# Why fast-spinning sidebands approach their limit unequally

In a solid, a nuclear spin's NMR frequency depends on how its crystallite is oriented in the magnetic field. Spin the sample at the magic angle, 54.7° to the field, and this frequency wobbles about a fixed mean, once and twice per turn. The spectrum then has a centre line and sidebands, numbered $N$, displaced by $N$ times the spinning frequency $\nu_r$.

The wobble makes the signal's phase swing by an angle $F$. Faster spinning leaves less time for each swing, so $F\propto1/\nu_r$. The signal contains

$$e^{iF}=1+iF-\tfrac12F^2+\dots$$

Keeping only $1+iF$ gives the "leading-order" intensities. The figure divides the exact intensities by these, for a model crystallite at one fixed tilt to the rotor axis, averaged over turns about that axis.

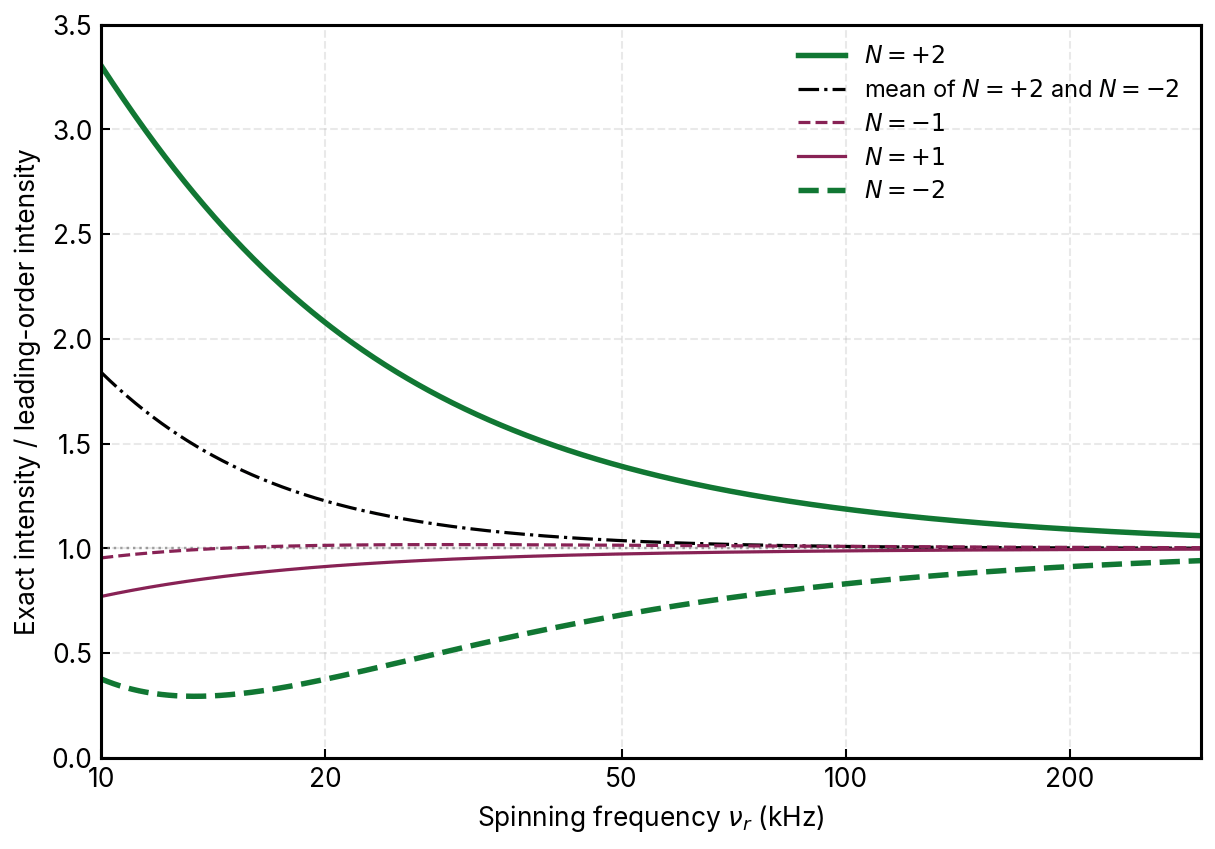

**The dotted line at 1.** Here $iF$ alone would suffice. All the curves approach it towards the right, as $F$ shrinks.

**The green curves.** Squaring a once-per-turn swing produces a twice-per-turn one, so $F^2$ also feeds $N=\pm2$. Relative to the direct contribution from $iF$, this extra one scales as $1/\nu_r$. Compare the solid green curve's height above 1 at 50 and 100 kHz: doubling the speed roughly halves it.

**Why they part.** $F$ and $F^2$ are real, so going from $N=+2$ to $N=-2$ turns each one's contribution into its complex conjugate. The factor $i$ in front of $F$ stays as it is. Interference that strengthens one sideband therefore weakens the other.

**The black curve.** Averaging the pair cancels this $1/\nu_r$ effect and leaves mainly a $1/\nu_r^2$ one. From 20 to 40 kHz, the black curve's excess over 1 falls to about a quarter.

**The red curves.** $F^2$ feeds $N=\pm1$ too, but only through the product of both swings. In this crystallite the twice-per-turn swing is weak, so little is added to a strong direct contribution. For $N=\pm2$ the direct contribution is the weak one, and the strong swing's square changes it greatly.